Dear colleague,

The Landau equation follows from Newton's equations for many particles that interact weakly, under the premises stated below. Among these are that the particles start without correlations and that the higher-order terms in the correlations keep their order for long enough. I derive the equation and then use it in a model of the electrons of your hydrogen glow discharge, to estimate how fast collisions among the electrons alone reduce a small temperature anisotropy.

PREMISES AND CONVENTIONS

(a) Classical, non-relativistic particles of one species, mass m, momentum p = mv, fill space uniformly with number density n. The limit of infinite volume at fixed n has been taken.

(b) They interact through an isotropic pair potential V(r) = ε U(r), where ε measures the strength. Its transform is V_k = ∫ d³r V(r) exp(−ik·r), so V(r) = ∫ d³k/(2π)³ V_k exp(ik·r). The force integrates to zero, ∫ d³r ∇V = 0.

(c) At t = 0 there are no correlations between particles.

(d) Terms of higher order in ε in the correlations keep their order up to times proportional to 1/ε².

(e) f is smooth and falls off fast enough at large momentum for boundary terms to vanish and for the momentum integrals below to converge.

The distribution f(p,t) is normalised to ∫ d³p f = n. A prime marks the second particle: f' = f(p',t). I write g = v − v' for the relative velocity, g for its magnitude, ĝ = g/g for its direction, ∂_i for ∂/∂p_i, ∂'_i for ∂/∂p'_i, and D_i = ∂_i − ∂'_i. Repeated indices are summed. Temperatures T are in energy units.

STEP 1: THE HIERARCHY

Let f₂(r,p,p',t) be the pair distribution, with r = x − x'. Particle 1 feels the force −∇V(r) from particle 2, and particle 2 feels the opposite force. Integrating Liouville's equation over all particles but one gives

(1)  ∂f/∂t = ∂_i ∫ d³p' d³r (∇_i V) f₂.

Integrating over all but two gives

(2)  ∂f₂/∂t + g·∇f₂ − (∇_i V) D_i f₂ = ∫ d³x₃ d³p₃ [∇_i V(x−x₃) ∂_i + ∇_i V(x'−x₃) ∂'_i] f₃.

Split off the correlations:

f₂ = f f' + G,
f₃ = f f' f'' + f G(2,3) + f' G(1,3) + f'' G(1,2) + H,

where f'' belongs to particle 3. The product f f' drops out of (1) because the force integrates to zero:

(3)  ∂f/∂t = ∂_i ∫ d³p' d³r (∇_i V) G.

STEP 2: THE PAIR CORRELATION TO FIRST ORDER

Insert the splitting into (2) and subtract f' ∂f/∂t + f ∂f'/∂t. Consider the part of the three-particle integral that contains ∂_i; the other part follows by exchanging particles 1 and 2.

– The terms f f' f'' and f'' G(1,2) vanish, since the force integrates to zero over x₃.
– The term f' G(1,3) equals f' ∂f/∂t by (3) and cancels against the subtraction.
– The term f G(2,3) is a product of V and G.
– The term with H is a product of V and H.

G starts from zero and is driven by V, so it is of order ε. H starts from zero and its sources contain V times G, so it is of order ε². The last two terms are therefore of order ε² or higher, and so is (∇_i V) D_i G. To first order,

(4)  ∂G/∂t + g·∇G = (∇_i V) D_i f f'.

The left side is free motion at constant g. With G = 0 at t = 0 the solution is

(5)  G(r,p,p',t) = ∫₀ᵗ dτ ∇_j V(r − gτ) [D_j f f'](t−τ).

Here D_j acts on f f' and not on the g inside V, because (5) transports the finished source term of (4).

STEP 3: THE FORCE CORRELATION

Put (5) into (3):

(6)  ∂f/∂t = ∂_i ∫ d³p' ∫₀ᵗ dτ C_ij(gτ) [D_j f f'](t−τ),

     C_ij(s) = ∫ d³r ∇_i V(r) ∇_j V(r−s).

In Fourier form the r-integral pairs k with −k. The gradients supply (ik_i)(−ik_j) = k_i k_j, and V is real, so V_k V_(−k) = |V_k|². Hence

(7)  C_ij(s) = ∫ d³k/(2π)³ k_i k_j |V_k|² cos(k·s).

The sine part has dropped out because it is odd in k.

STEP 4: THE WEAK-COUPLING LIMIT

C_ij is proportional to ε², so f changes on the scale of σ = ε²t. Let ε → 0 at fixed σ, which sends t to infinity. I assume that C_ij(ĝs) is absolutely integrable over s. Substituting s = gτ,

∫₀ᵗ dτ C_ij(gτ) = (1/g) ∫₀^(gt) ds C_ij(ĝs).

This is bounded by a constant times ε²/g, and 1/g is integrable over p' in three dimensions. Dominated convergence then allows the limit inside the p'-integral. For each g ≠ 0 the upper limit gt becomes infinite. At each fixed τ, the delayed argument σ − ε²τ becomes σ. Thus

(8)  ∂f/∂t = ∂_i ∫ d³p' Q_ij D_j f f',   Q_ij = ∫₀^∞ dτ C_ij(gτ).

Now ∫₀^M dτ cos(k·g τ) = sin(k·g M)/(k·g), which tends to π δ(k·g) as M → ∞. Therefore

(9)  Q_ij = π ∫ d³k/(2π)³ k_i k_j |V_k|² δ(k·g).

STEP 5: THE ANGULAR INTEGRAL

Take ĝ as polar axis and let μ be the cosine of the angle between k and g. Then δ(k·g) = δ(μ)/(kg), which puts k in the plane perpendicular to g. For a unit vector κ turning through the full circle in that plane,

∫₀^(2π) dφ κ_i κ_j = π (δ_ij − ĝ_i ĝ_j).

The reason is that the result must be isotropic within the plane and have trace 2π. Collecting factors,

Q_ij = π/(8π³) · ∫₀^∞ dk k² · k² |V_k|² · 1/(kg) · π (δ_ij − ĝ_i ĝ_j).

The prefactor is π²/(8π³) = 1/(8π). This gives the Landau equation:

(10)  ∂f/∂t = ∂_i ∫ d³p' B (g² δ_ij − g_i g_j)/g³ (∂_j − ∂'_j) f f',

      B = (1/8π) ∫₀^∞ dk k³ |V_k|².

A Gaussian potential checks the factor in real space. For V = V₀ exp(−r²/(2a²)) and s perpendicular to x, the definition in (6) gives C_xx(s) = (π^(3/2)/2) V₀² a exp(−s²/(4a²)). Its integral over s from 0 to ∞ is π² V₀² a²/2. On the other side, V_k = (2π)^(3/2) V₀ a³ exp(−k²a²/2), and the formula for B gives the same π² V₀² a²/2.

STEP 6: CONSERVATION AND IRREVERSIBILITY

Multiply (10) by a function ψ(p), integrate by parts, and average the result with its copy in which p and p' are exchanged:

(11)  d/dt ∫ d³p ψ f = −½ ∫ d³p d³p' (∂_i ψ − ∂'_i ψ') Q_ij D_j f f'.

For ψ = 1 and ψ = p_l the bracket vanishes. For ψ = p²/(2m) it equals g_i, and g_i Q_ij = 0. Number, momentum and kinetic energy are conserved.

For the entropy S = −∫ d³p f ln f per unit volume, the same manipulation with w_i = D_i ln(f f') gives

dS/dt = ½ ∫ d³p d³p' f f' w_i Q_ij w_j ≥ 0,

because w_i Q_ij w_j = (B/g)[w² − (ĝ·w)²] cannot be negative.

Newton's equations have no such direction in time; premise (c) supplies it. If you follow the same motion to t → −∞, the τ-integral in (6) runs from 0 to −∞. Since C_ij is even in its argument, Q_ij changes sign. Entropy therefore grows away from the uncorrelated instant on both sides.

STEP 7: THE COULOMB POTENTIAL

In Gaussian units V = e²/r. The screened form e² exp(−κr)/r has the transform 4πe²/(k²+κ²), which becomes V_k = 4πe²/k² as κ → 0. Then k³|V_k|² = 16π²e⁴/k, and its integral diverges logarithmically at both ends. I therefore add a premise: V_k keeps its Coulomb value for k_min < k < k_max and is zero outside. This makes

(12)  B = (16π²e⁴/8π) ln(k_max/k_min) = 2π e⁴ ln Λ,   Λ = k_max/k_min.

The truncated potential meets the earlier conditions. Its V_k vanishes at k = 0, so the force integrates to zero. The angular integral in (7) decays as 1/(ks), and one integration by parts over k supplies another factor 1/s, so C_ij falls at least as fast as 1/s² and is absolutely integrable.

STEP 8: DECAY OF A TEMPERATURE ANISOTROPY

Suppose that at some instant f is a Maxwellian with temperature T_z along z and T_⊥ along x and y. Choose ψ = p_z²/m in (11), so that ∫ d³p ψ f = nT_z and the bracket has the single component 2g_z. For this f,

D_j f f' = −f f' g_j/T_j   (no sum over j).

Since Q_zj g_j = 0, the sum of Q_zj g_j/T_j over j reduces to Q_zz g_z (1/T_z − 1/T_⊥). Hence

(13)  dT_z/dt = nB (1/T_z − 1/T_⊥) ⟨g_z² (g² − g_z²)/g³⟩,

where the average is over pairs of particles. Energy conservation requires dT_⊥/dt = −½ dT_z/dt, so the difference Δ = T_z − T_⊥ changes at 3/2 times the rate (13).

To first order in Δ, the average may be taken in the isotropic state of temperature T = (T_z + 2T_⊥)/3. The directional part is the mean of μ²(1−μ²) over the sphere, 1/3 − 1/5 = 2/15. Each component of g has variance 2T/m, so the mean relative speed is ⟨g⟩ = 4√(T/(πm)). With 1/T_z − 1/T_⊥ = −Δ/T²,

dΔ/dt = −(3/2) · nB/T² · (2/15) · 4√(T/(πm)) · Δ.

This has the form

(14)  dΔ/dt = −νΔ,   ν = (4/5) (nB/T²) √(T/(πm)).

For the Coulomb potential, (12) turns this into ν = (8√π/5) n e⁴ ln Λ/(√m T^(3/2)).

NUMBERS FOR THE HYDROGEN GLOW DISCHARGE

Take electrons at T = 2 eV with density n = 10¹⁶ m⁻³. The model treats the positive charge as a fixed uniform background and leaves out collisions with neutrals, so ν is the electron–electron rate of this model. In SI units e² stands for q²/(4πε₀), with q the elementary charge.

The two cut-offs are assumed as follows.

– k_min = 1/λ_D, with the electron Debye length λ_D = √(T/(4πne²)) = 0.105 mm.
– k_max = 1/b₀, with b₀ = e²/(μ_r⟨g²⟩) and reduced mass μ_r = m/2. By Rutherford's formula tan(χ/2) = e²/(μ_r g² b), this is the impact parameter for a right-angle deflection at the root-mean-square relative speed. Since ⟨g²⟩ = 6T/m, b₀ = e²/(3T) = 0.240 nm.

The reduced de Broglie length ħ/(μ_r g) at that speed is 0.159 nm. It is shorter than b₀, so b₀ is the larger of the two lengths and sets the cut-off.

These lengths give Λ = λ_D/b₀ = 4.38 × 10⁵ and ln Λ = 13.0. Equation (14) then yields

ν = 1.13 × 10⁵ s⁻¹,   1/ν = 8.83 µs.

Doubling Λ would raise ν by ln 2/ln Λ, which is 5.3 percent.

The electron temperature T is varied in the plot of the time constant 1/ν, with the density n held fixed along each curve at 1 × 10¹⁵, 1 × 10¹⁶ or 1 × 10¹⁷ m⁻³ and both cut-offs recomputed at each point. The anisotropy decays more slowly in hotter electrons and faster in denser ones.

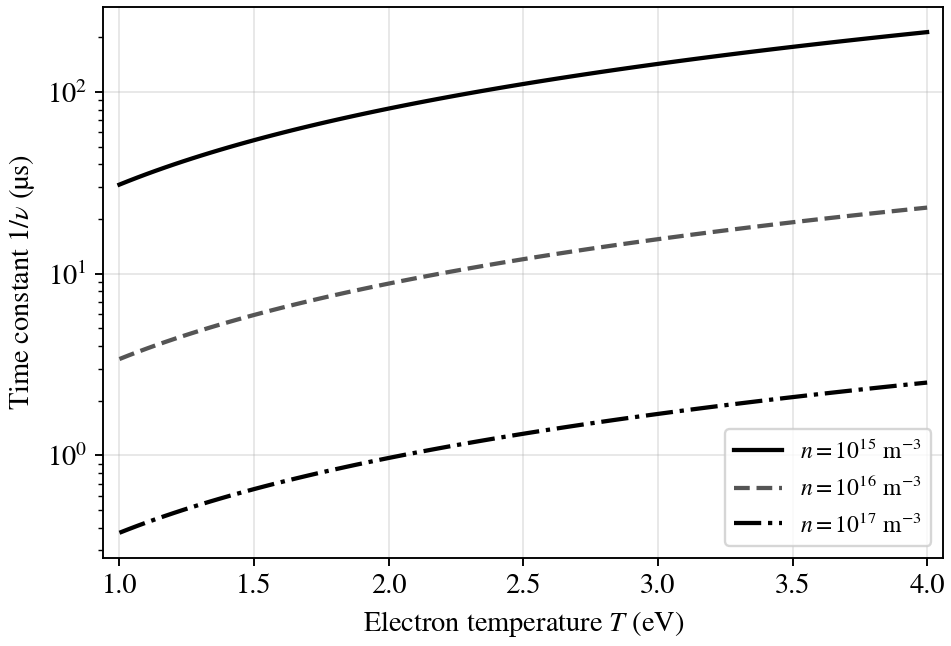

For an initial anisotropy Δ = 0.1 eV at the same mean temperature, the linear formula predicts that Δ falls at 11.3 eV per millisecond. Evaluating the average in (13) numerically for the anisotropic Maxwellian, without expanding in Δ, gives 11.2 eV per millisecond. The two agree within 2 percent.

The memory neglected in Step 4 can be checked too. An electron pair at the mean relative speed crosses a Debye length in λ_D/⟨g⟩ = 0.0785 ns. Multiplied by ν this is 8.9 × 10⁻⁶, so the anisotropy hardly changes during that time. In this model, then, electron–electron collisions remove a small anisotropy at an initial rate corresponding to a time constant of 8.83 µs.